# Loss delayed by memory

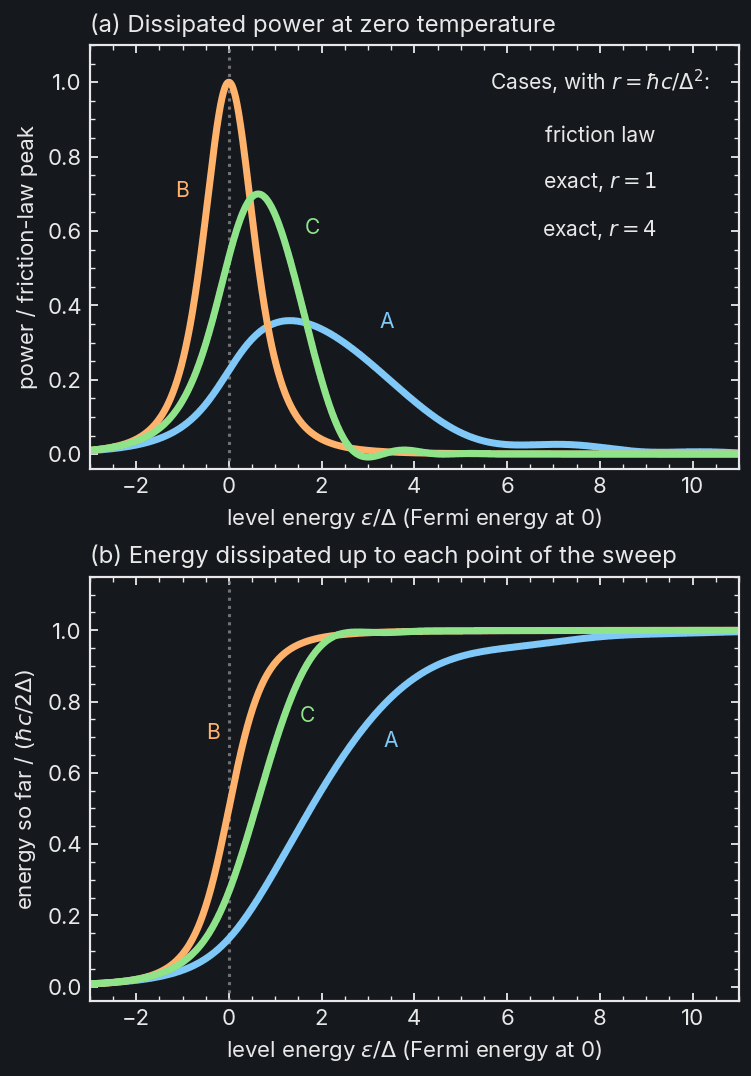

**Problem.** An electronic level of constant half-width $\Delta$, coupled to a wide metal band, rises through the Fermi energy at a steady rate $c$. Electrons do not interact, and all energies are per spin. The friction law takes the power from the present level energy alone; the exact solution keeps the memory of earlier times.

1. Assign A, B and C to the three cases.
2. How does memory change the energy lost in a complete sweep?
3. For $r=4$, by what factor does the friction law misjudge the energy lost from the start of the sweep until the level reaches $\varepsilon=2\Delta$?

**Solution.**

**1.** Without memory, the power must be the same at equal distances below and above the Fermi energy. Only B has this symmetry.

Memory lasts $\tau=\hbar/(2\Delta)$ on average, during which the level climbs

$$c\tau=\frac{\hbar c}{2\Delta}=\frac{r\Delta}{2},$$

or $0.5\Delta$ for $r=1$ and $2\Delta$ for $r=4$. In panel (b), C reaches half its final energy near $0.6\Delta$, and A about three times farther out. So C is $r=1$ and A is $r=4$. The climb sets the scale of the delay, not the exact half-energy point.

**2.** Compare areas in panel (a), using peak height times full width at half height:

- B: $1.0\times1.3=1.3$
- C: $0.70\times2.0=1.4$

From C to A, the height roughly halves and the width nearly doubles, so the product again barely changes. Panel (b) confirms it: all three curves end at the same level. Memory postpones the loss without changing its total, $c\tau$, because $\tau$ depends on $\Delta$ alone.

The shared plateau is a shared *fraction*. In absolute terms, the sweep with $r=4$ costs $2\Delta$, four times as much as that with $r=1$ at the same width.

**3.** Go up from $2$ on the axis of panel (b). B stands at 0.98. Divide this by the height of A: the friction law overstates the energy lost so far by a factor of about 1.8. The total is safe only once the sweep has run far enough for A to level off.